# Hooge noise of a nonuniform transistor channel

## Statement

A long channel of length $L$ carries the current $I$ at fixed gate and drain voltages. Each thin slice of it obeys Hooge's relation $S_R/R^2=\alpha/(Nf)$, with $N$ the number of carriers in the slice. Different slices fluctuate independently, and the mean mobility $\mu$ is the same everywhere. The drain current then has the spectral density

$$
S_I(f)=\frac{\alpha q\mu I\,V_{DS}}{L^2 f}\qquad (V_{DS}\le V_{Dsat}),
$$

$$
S_I(f)=\frac{\alpha q\mu I_{sat}V_{Dsat}}{L^2 f}\qquad (V_{DS}>V_{Dsat}).
$$

The shape of the carrier profile enters through $I$ and $V_{Dsat}$.

**Conventions and premises.**

- The transistor has an n-type channel. The source is at $x=0$ and the drain at $x=L$. The channel potential $V(x)$ is measured from the source, $q>0$ is the elementary charge, and $I>0$ flows into the drain.
- Spectral densities are one-sided, with $f>0$. The Hooge parameter $\alpha$ is dimensionless.
- The current is drift current, and the gradual-channel approximation holds: the number of carriers per unit length, $n(V)$, depends on the local potential at fixed gate voltage. With $g(V)=q\mu n(V)$ the undisturbed current is $I=g(V)\,dV/dx$.
- The noise comes from the mobility, whose local value is $\mu[1+u(x,t)]$ with $u$ of zero mean. Results are taken to first order in $u$.
- The fluctuations are slow enough for the current to be the same at every $x$ at each instant. Contact resistances are zero.

## Problem 1. From a local fluctuation to the drain current

Find the change $\delta I$ of the drain current caused by a mobility fluctuation $u(x,t)$ when $0<V_{DS}<V_{Dsat}$ is held fixed.

**Answer.**

$$
\frac{\delta I}{I}=\frac1L\int_0^L u(x,t)\,dx .
$$

Equal lengths of channel have equal weight, whatever their carrier density.

**Proof.** The disturbed current $I'=I+\delta I$ obeys

$$
I'=(1+u)\,g(V)\,\frac{dV}{dx}.
$$

The potential profile readjusts as well, but it need not be found. Division by $1+u$ and integration along the channel give

$$
I'\int_0^L\frac{dx}{1+u}=\int_0^{V_{DS}}g(V)\,dV .
$$

The right-hand side depends on the end voltages and not on $u$. Setting $u=0$ shows that it equals $IL$. Hence

$$
\frac{I'}{I}=\frac{L}{\int_0^L dx/(1+u)} .
$$

To first order, $1/(1+u)=1-u$, so the denominator is $L-\int_0^L u\,dx$. Expanding the quotient gives the answer.

## Problem 2. Adding independent slices

Express $S_I$ through the carrier profile $n(x)$.

**Answer.**

$$
\frac{S_I}{I^2}=\frac{\alpha}{fL^2}\int_0^L\frac{dx}{n(x)} .
$$

**Proof.** Divide the channel into slices of length $\Delta x_k$ with $N_k=n_k\Delta x_k$ carriers, and let $u_k$ be the fluctuation in slice $k$. At a fixed potential profile the slice resistance is proportional to $1/(1+u_k)$, so $\delta R_k/R_k=-u_k$ to first order. The sign drops out of the spectrum, and Hooge's relation gives

$$
S_{u_k}=\frac{\alpha}{f\,n_k\,\Delta x_k}.
$$

Problem 1 reads $\delta I/I=\sum_k u_k\,\Delta x_k/L$ for the sliced channel. Cross-spectra of independent slices vanish, so the spectra add with squared weights:

$$
\frac{S_I}{I^2}=\sum_k\frac{(\Delta x_k)^2}{L^2}\,\frac{\alpha}{f\,n_k\,\Delta x_k}
=\frac{\alpha}{fL^2}\sum_k\frac{\Delta x_k}{n_k}.
$$

One power of $\Delta x_k$ is left, and the sum becomes the stated integral as the slices are made thin.

## Problem 3. The profile drops out

Evaluate the integral of Problem 2 below saturation without solving for $n(x)$.

**Answer.**

$$
\int_0^L\frac{dx}{n}=\frac{q\mu V_{DS}}{I},
\qquad
S_I=\frac{\alpha q\mu I\,V_{DS}}{L^2f}.
$$

**Proof.** The undisturbed current law $I=q\mu n\,dV/dx$ gives $dx/n=q\mu\,dV/I$. Since $\mu$ and $I$ do not depend on $x$, integration from source to drain yields $q\mu V_{DS}/I$. Insertion into Problem 2 cancels one power of $I$.

## Problem 4. Saturation

Let $n(V)$ fall to zero at $V=V_{Dsat}$. For $V_{DS}>V_{Dsat}$, the excess voltage drops across a depleted section at the drain. Take the length of this section as zero, and let it pass on the current that the channel delivers. Find $S_I$.

**Answer.** $V_{DS}$ is replaced by $V_{Dsat}$, and $I$ by $I_{sat}$:

$$
S_I=\frac{\alpha q\mu I_{sat}V_{Dsat}}{L^2f}.
$$

**Proof.** The conducting channel still has length $L$, but its end is at the potential $V_{Dsat}$. A mobility fluctuation does not move this potential, because $(1+u)g(V)$ vanishes at the same $V$ as $g(V)$. The voltage integral in Problem 1 therefore has the fixed upper limit $V_{Dsat}$, and any further rise of $V_{DS}$ leaves both the current and its fluctuation unchanged.

The spectrum is the limit of Problem 3 as $V_{DS}$ approaches $V_{Dsat}$ from below. Although $1/n$ diverges at the pinched end, the limit is finite: a piece of channel with voltage drop $\Delta V$ contributes $q\mu\,\Delta V/I$ to the integral, and these drops add up to $V_{Dsat}$.

## Problem 5. Current of a junction field-effect transistor

An n-type layer of thickness $a$, width $Z$ and donor density $N_D$ lies on an insulator that depletes no carriers. A p$^+$ gate covers it and is connected to the source. The junction has the built-in potential $V_{bi}$. The donors are fully ionised, and the depletion approximation holds with all of the depletion on the n side. Find $V_{Dsat}$ and the current.

**Answer.** Define

$$
V_P=\frac{qN_Da^2}{2\varepsilon_r\varepsilon_0},\quad
y_0=\sqrt{\frac{V_{bi}}{V_P}},\quad
y_D=\sqrt{\frac{V_{DS}+V_{bi}}{V_P}},\quad
G_0=q\mu N_DZa .
$$

For $V_{bi}<V_P$ the saturation voltage is $V_{Dsat}=V_P-V_{bi}$. Up to this voltage

$$
I=\frac{G_0V_P}{L}\left[y_D^2-y_0^2-\frac23\left(y_D^3-y_0^3\right)\right],
$$

and in saturation

$$
I_{sat}=\frac{G_0V_P}{3L}(1-y_0)^2(1+2y_0).
$$

**Proof.** At channel potential $V$ the junction is reverse biased by $V$, and its depletion width is

$$
w=\sqrt{\frac{2\varepsilon_r\varepsilon_0(V+V_{bi})}{qN_D}}=a\,y,\qquad y=\sqrt{\frac{V+V_{bi}}{V_P}} .
$$

The open part of the layer has thickness $a-w$, so $n=N_DZa(1-y)$ and $g=G_0(1-y)$. The channel closes at $y=1$, which gives $V_{Dsat}$. With $dV=2V_Py\,dy$,

$$
IL=\int_0^{V_{DS}}g\,dV=G_0V_P\int_{y_0}^{y_D}2y(1-y)\,dy ,
$$

which is the stated current. At $y_D=1$ the bracket becomes $\tfrac13-y_0^2+\tfrac23y_0^3=\tfrac13(1-y_0)^2(1+2y_0)$.

## Problem 6. What the nonuniformity adds

A uniform resistor with the same total carrier number $N_{tot}=\int_0^L n\,dx$ and the same current would have $S_I=\alpha I^2/(N_{tot}f)$. Find the ratio $r$ of the channel noise to this value, in general and for the saturated transistor of Problem 5.

**Answer.** In general $r\ge1$, with equality for a uniform channel. For the saturated transistor

$$
r=\frac32\left[1-\frac{y_0^2}{(1+2y_0)^2}\right],
\qquad \frac43<r<\frac32\quad(0<y_0<1).
$$

**Proof.** Problem 2 gives

$$
r=\frac{1}{L^2}\int_0^L n\,dx\int_0^L\frac{dx}{n}.
$$

By the Cauchy–Schwarz inequality the product of the integrals is at least $L^2$, with equality when $n$ is constant.

Use $dx=g\,dV/I$ in the first integral, Problem 3 in the second, and $IL=\int g\,dV$. In saturation this gives

$$
r=\frac{V_{Dsat}\int_0^{V_{Dsat}}g^2\,dV}{\left(\int_0^{V_{Dsat}}g\,dV\right)^2}.
$$

For the junction transistor $V_{Dsat}=V_P(1-y_0^2)$, and

$$
\int_0^{V_{Dsat}}g^2\,dV=G_0^2V_P\int_{y_0}^1 2y(1-y)^2dy=\frac{G_0^2V_P}{6}(1-y_0)^3(1+3y_0).
$$

With the current integral of Problem 5, all powers of $1-y_0$ cancel:

$$
r=\frac32\,\frac{(1+y_0)(1+3y_0)}{(1+2y_0)^2}.
$$

The numerator is $(1+2y_0)^2-y_0^2$, which gives the stated form. As $y_0/(1+2y_0)$ rises from 0 to $\tfrac13$, $r$ falls from $\tfrac32$ to $\tfrac43$.

## Problem 7. A silicon transistor with a channel of 5 µm

Apply the results to a model silicon transistor of the kind in Problem 5, with $L=$ 5 µm. Find the noise at $f=$ 100 Hz for $V_{DS}=$ 0.5 V and 3 V. For the higher bias, also find the rms noise current between 1 Hz and 1000 Hz.

**Data.** The static dielectric constant of silicon is $\varepsilon_r=$ 11.7 (compiled value at 300 K, Ioffe Institute). The following model parameters are assumed:

| Assumed parameter | Value |
|---|---|
| donor density $N_D$ | 10¹⁶ cm$^{-3}$ |
| layer thickness $a$ | 0.5 µm |
| width $Z$ | 100 µm |
| mobility $\mu$ | 1000 cm$^2$/(V s) |
| built-in potential $V_{bi}$ | 0.8 V |
| Hooge parameter $\alpha$ | 10⁻⁵ |

**Answer.**

| $V_{DS}$ (V) | Voltage in the noise formula (V) | $I$ (A) | $S_I$ (A$^2$/Hz) |
|---|---|---|---|
| 0.5 | 0.5 | 2.12 × 10⁻⁴ | 6.80 × 10⁻²¹ |
| 3 | 1.13 | 3.00 × 10⁻⁴ | 2.18 × 10⁻²⁰ |

The rms noise current in the stated band at the higher bias is 3.88 × 10⁻⁹ A. These values belong to the model with its assumed parameters.

**Solution.** Problem 5 gives $V_P=$ 1.93 V, $y_0=$ 0.643 and $V_{Dsat}=$ 1.13 V. The lower bias is therefore below saturation and the higher one above it. The two current formulas of Problem 5 supply the third column. Problem 3 then gives the noise in the first row, and Problem 4 that in the second.

Keeping $V_{DS}$ in the formula at the higher bias would overstate $S_I$ by the factor $V_{DS}/V_{Dsat}=$ 2.65.

The channel noise is compared with the value obtained by keeping $V_{DS}$ in the formula at every bias, for $f=$ 100 Hz and the transistor parameters given above. The two agree up to $V_{Dsat}=$ 1.13 V. Beyond it the channel noise stays constant, while the other curve keeps rising in proportion to $V_{DS}$.

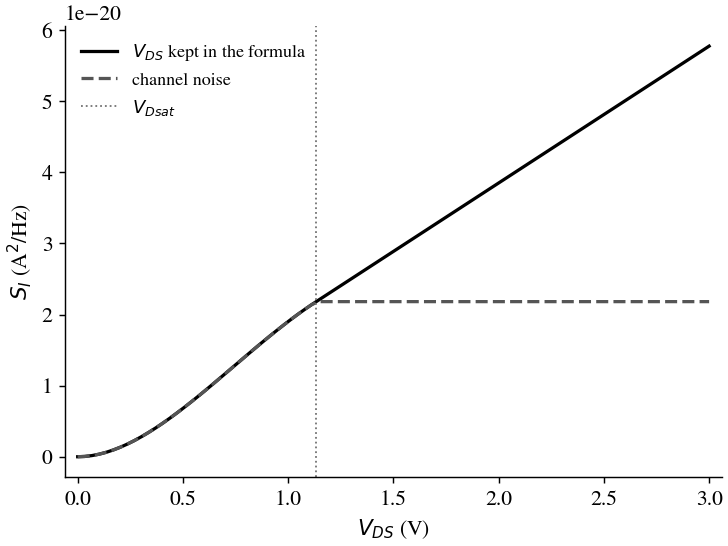

For the band from $f_a$ to $f_b$, integration of the $1/f$ spectrum gives

$$
i_{rms}=\sqrt{\int_{f_a}^{f_b}S_I\,df}=\sqrt{\frac{\alpha q\mu I_{sat}V_{Dsat}}{L^2}\,\ln\frac{f_b}{f_a}} .
$$

The saturated channel holds $N_{tot}=$ 5.71 × 10⁵ carriers, from

$$
N_{tot}=N_DZaL\,\frac{(1-y_0)(1+3y_0)}{2(1+2y_0)},
$$

which is $\int_0^{V_{Dsat}}g^2\,dV/(q\mu I_{sat})$ with the integrals above. The uniform-resistor formula with this number gives 1.58 × 10⁻²⁰ A$^2$/Hz, and the factor $r=$ 1.38 of Problem 6 restores the value in the table.

The length dependence follows as well. With layer, width, bias, mobility and $\alpha$ fixed, $I_{sat}$ varies as $1/L$, so $S_I$ varies as $1/L^3$ and the relative noise $S_I/I_{sat}^2$ as $1/L$.